\section*{Operation count of projected preconditioned CG against block LOBPCG}

\textbf{Conventions.} The $N$ lowest eigenvectors of a Hermitian matrix $H$ of size $N_b\times N_b$ are sought in an orthonormal basis of $N_b$ functions. The columns of $X$ are the current approximations, those of $W$ the preconditioned residuals, and those of $P$ the previous search directions; each matrix is $N_b\times N$. One operation is one multiplication with its addition, in the complex field if the vectors are complex. Matrix products are counted in full, without use of Hermitian symmetry. A dense Hermitian eigenproblem of size $n$, standard or generalised, with eigenvectors, costs $\kappa n^3$ operations. Both methods apply $H$ to the $N$ columns of $W$ once per iteration and store the images $HX$, $HW$, $HP$. This shared application of $H$ and terms proportional to $NN_b$ are left out of both counts. All counts refer to iterations after the first, in which $P$ is present.

\subsection*{Problem 1: The full subspace problem [4 marks]}

Block LOBPCG (locally optimal block preconditioned conjugate gradient) performs a Rayleigh--Ritz step in the span of $S=[X,W,P]$, assumed to have full column rank. Count its operations per iteration.

\textbf{Solution.} The coefficients $C$ of the new vectors are the $N$ lowest eigenvectors of
\begin{equation}
(S^\dagger HS)\,C=(S^\dagger S)\,C\,\Lambda ,
\end{equation}
a problem of size $3N$. Forming its two matrices costs $2(3N)^2N_b=18N^2N_b$. Split $C$ into its row blocks $C_X,C_W,C_P$. The updates are
\begin{equation}
P'=WC_W+PC_P,\qquad X'=XC_X+P' .
\label{eq:update}
\end{equation}
They take three products of $N^2N_b$ operations, and the same combinations of the stored images take three more. The new columns are Ritz vectors, so the residual $HX'-X'\Lambda$ contributes a term proportional to $NN_b$, which is left out. The sum is
\begin{equation}
K_{\rm L}=24N^2N_b+27\kappa N^3 .
\label{eq:KL}
\end{equation}

\subsection*{Problem 2: Splitting the subspace problem [4 marks]}

Projected preconditioned conjugate gradient (PPCG) divides the columns into $N/s$ blocks of $s$ columns, where $s$ divides $N$. For each block $j$ it solves a Rayleigh--Ritz problem in the span of $S_j=[X_j,W_j,P_j]$ and keeps the $s$ lowest vectors. Find the cost of these subproblems and the saving in their diagonalisation.

\textbf{Solution.} One block repeats the count of Problem 1 with $N$ replaced by $s$: $24s^2N_b$ operations for products and $\kappa(3s)^3$ for diagonalisation. Multiplication by the number of blocks gives
\begin{equation}
K_{\rm sub}=\frac Ns\left(24s^2N_b+27\kappa s^3\right)=24NsN_b+27\kappa Ns^2 .
\label{eq:sub}
\end{equation}
The ratio of the diagonalisation costs is
\begin{equation}
\frac{27\kappa N^3}{27\kappa Ns^2}=\left(\frac Ns\right)^2 .
\label{eq:ratio}
\end{equation}
For $s=N$ there is one block, and \eqref{eq:sub} returns \eqref{eq:KL}.

\subsection*{Problem 3: Why projection and Cholesky factorisation appear [5 marks]}

Let $X^\dagger X=I$. Before the subproblems are solved, $W$ and $P$ are replaced by $(I-XX^\dagger)W$ and $(I-XX^\dagger)P$. Find the overlap matrix of the updated columns and a condition under which they can be orthonormalised by a Cholesky factorisation.

\textbf{Solution.} The blocks are updated separately, so $C_X,C_W,C_P$ in \eqref{eq:update} are now block diagonal. Write $X'=XC_X+D$ with $D=WC_W+PC_P$. The projection gives $X^\dagger D=0$, the cross terms vanish, and
\begin{equation}
X'^\dagger X'=C_X^\dagger C_X+D^\dagger D .
\label{eq:gram}
\end{equation}
The first term is block diagonal. Two different blocks therefore overlap by $D_i^\dagger D_j$, which is of second order in the correction $D$. This overlap need not vanish, so the columns have to be orthonormalised across blocks.

The second term of \eqref{eq:gram} is positive semidefinite. If every diagonal block of $C_X$ is nonsingular, the first term is positive definite, and so is the sum. Then $X'^\dagger X'=R^\dagger R$ with an invertible upper triangular $R$, and
\begin{equation}
(X'R^{-1})^\dagger(X'R^{-1})=R^{-\dagger}R^\dagger RR^{-1}=I .
\end{equation}

\subsection*{Problem 4: The work that remains [6 marks]}

Every $q$ iterations PPCG also performs a Rayleigh--Ritz step in the span of $X$. Count the average work per iteration. Each product listed is carried out anew.

\textbf{Solution.} Between these steps the columns of $X$ are orthonormal but need not be Ritz vectors, so the residual is $HX-X(X^\dagger HX)$. The tall products, those with a dimension $N_b$, cost in units of $N^2N_b$:
\begin{center}
\begin{tabular}{lc}
\hline
Step & Cost\\
\hline
$X^\dagger HX$ and its product with $X$ & 2\\
$W-X(X^\dagger W)$ & 2\\
$P-X(X^\dagger P)$ & 2\\
$HP-(HX)(X^\dagger P)$ & 1\\
$X'^\dagger X'$ & 1\\
$X'R^{-1}$ and $(HX')R^{-1}$ by triangular solution & $\tfrac12+\tfrac12$\\
\hline
Sum & 9\\
\hline
\end{tabular}
\end{center}
The entry $\tfrac12$ follows from $\sum_{k=1}^N(k-1)=N(N-1)/2$ operations per row, to leading order in $N$. The Cholesky factorisation itself takes
\begin{equation}
\sum_{k=1}^{N}\frac{(N-k)(N-k+1)}2=\frac{N^3-N}6
\end{equation}
operations, or $N^3/6$ to leading order.

The periodic step forms $X^\dagger HX$, diagonalises it, and rotates $X$, $HX$, $P$ and $HP$ by the eigenvector matrix, which keeps the columns of $X$ and $P$ paired. It costs $5N^2N_b+\kappa N^3$, spread over $q$ iterations. With \eqref{eq:sub},
\begin{equation}
K_{\rm P}=\left(9+\frac5q\right)N^2N_b+24NsN_b
+27\kappa Ns^2+\frac{\kappa N^3}q+\frac{N^3}6 .
\label{eq:KP}
\end{equation}

\subsection*{Problem 5: The saving in all dense work [5 marks]}

Dense work means the diagonalisations and the Cholesky factorisation. Find its total saving $\Sigma$, an upper bound on $\Sigma$, and the block size $s_*$ at which the subproblem diagonalisations cost as much as the averaged periodic diagonalisation.

\textbf{Solution.} Dividing the dense term of \eqref{eq:KL} by the last three terms of \eqref{eq:KP} gives
\begin{equation}
\Sigma=\frac{27}{27(s/N)^2+1/q+1/(6\kappa)}<27q .
\label{eq:sigma}
\end{equation}
The factor $(N/s)^2$ thus belongs to the subproblems. It grows without bound as $s/N\to0$, whereas
\begin{equation}
\Sigma\to\frac{27q}{1+q/(6\kappa)} .
\end{equation}
Equating $27\kappa Ns^2$ and $\kappa N^3/q$ gives
\begin{equation}
s_*=\frac N{\sqrt{27q}} .
\end{equation}
For $s<s_*$ the periodic diagonalisation costs more than all subproblem diagonalisations together.

\subsection*{Problem 6: A twisted MoS$_2$ bilayer [10 marks]}

Two rigid hexagonal MoS$_2$ layers have lattice vectors $\mathbf a_1,\mathbf a_2$ of length $a$ at $60^\circ$ to each other. The moir\'e vector is $\mathbf t_1=m\mathbf a_1+(m+1)\mathbf a_2$ with $m=7$. The compiled lattice constants of 2H-MoS$_2$ at 300 K are $a=3.16$ \AA{} and $c=12.294$ \AA{} (arXiv:1605.07067). The model cell has height $c+d$ with an assumed vacuum $d=15$ \AA. Assumed pseudopotentials leave $z=26$ valence electrons per formula unit, the assumed plane-wave cutoff is $E_c=800$ eV, and each computed band holds two electrons. PPCG runs with $s=13$ and $q=5$; the dense prefactor is assumed to be $\kappa=10$. Compare the two methods

(a) in operations;

(b) in time, on a model machine where one operation of dense work takes an assumed $\beta=100$ times as long as one operation of a tall product.

\textbf{Solution.} \emph{Cell.} The vector $\mathbf t'=(m+1)\mathbf a_1+m\mathbf a_2$ is as long as $\mathbf t_1$. The rotation that takes $\mathbf t'$ to $\mathbf t_1$ defines the second layer, whose lattice then also contains $\mathbf t_1$. Both lattices are sixfold symmetric, so they share the vector $\mathbf t_2$ obtained by turning $\mathbf t_1$ through $60^\circ$. The cell spanned by $\mathbf t_1,\mathbf t_2$ holds
\begin{equation}
M=\frac{|\mathbf t_1|^2}{a^2}=3m^2+3m+1=169
\end{equation}
formula units per layer, and the twist angle obeys
\begin{equation}
\cos\theta=\frac{\mathbf t_1\cdot\mathbf t'}{|\mathbf t_1|^2}=1-\frac1{2M},
\qquad \theta=4.41^\circ .
\end{equation}

\emph{Sizes.} The two layers contain $2Mz$ valence electrons, hence
\begin{equation}
N=Mz=4394,\qquad \frac Ns=338 .
\end{equation}
The cell volume is $V=\tfrac{\sqrt3}2a^2M(c+d)$. Dividing the volume of the cutoff sphere by the volume $(2\pi)^3/V$ per plane wave gives
\begin{equation}
N_b=\frac{Vk_c^3}{6\pi^2},\qquad k_c=\frac{\sqrt{2m_eE_c}}\hbar .
\end{equation}
This is $2.05$ million plane waves, or $N_b/N=466$.

\emph{(a) Operations.} The subproblem diagonalisations are cheaper than the full one by $(N/s)^2=114244$. The block size lies below $s_*=378$, so the periodic diagonalisation outweighs them. Equations \eqref{eq:KL} and \eqref{eq:KP}, divided by $N^3$, give:
\begin{center}
\begin{tabular}{lccc}
\hline
Work per iteration, in $N^3$ & LOBPCG & PPCG & Ratio\\
\hline
Tall products & 11195 & 4698 & 2.38\\
Dense work & 270 & 2.17 & 124\\
All operations & 11465 & 4700 & 2.44\\
\hline
\end{tabular}
\end{center}
Dense work makes up 2.4\% of the counted LOBPCG operations in this model. The total ratio is therefore close to that of the tall products, although the dense work shrinks by the factor $\Sigma=124$.

\emph{(b) Time.} Let $w_{\rm L},w_{\rm P}$ be the tall-product entries and $d_{\rm L},d_{\rm P}$ the dense entries of the table. The time ratio is
\begin{equation}
\tau(\beta)=\frac{w_{\rm L}+\beta d_{\rm L}}{w_{\rm P}+\beta d_{\rm P}},
\qquad \tau(100)=7.77 .
\end{equation}
It increases with $\beta$, because $d_{\rm L}w_{\rm P}>d_{\rm P}w_{\rm L}$, and tends to $\Sigma$ as $\beta\to\infty$. Dense work and tall products take equal time in LOBPCG at $\beta=w_{\rm L}/d_{\rm L}=41.5$. The model machine lies above this value, so dense work takes longer than the tall products in its LOBPCG iteration.

The saving in the subproblem diagonalisations is compared with the savings in all dense work, in time and in all operations as the block size $s$ varies, for the model cell with $q=5$, $\kappa=10$ and $\beta=100$ held fixed. Towards small $s$ the first grows as $(N/s)^2$, while the other three level off. At $s=13$ all three are already close to their plateaus, so still smaller blocks would hardly reduce the total cost.

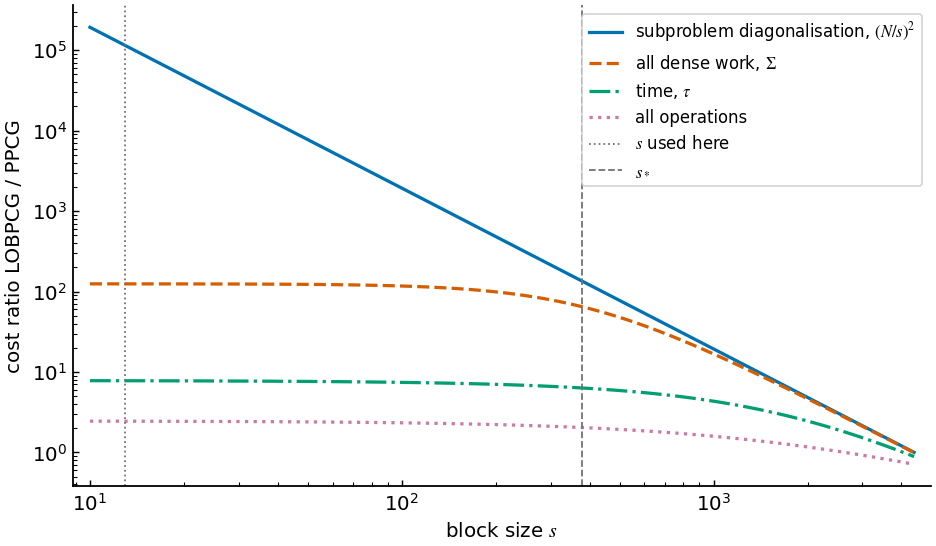

For this model cell, PPCG thus reduces the counted work per iteration by a factor of 2.44 in operations and 7.77 in time.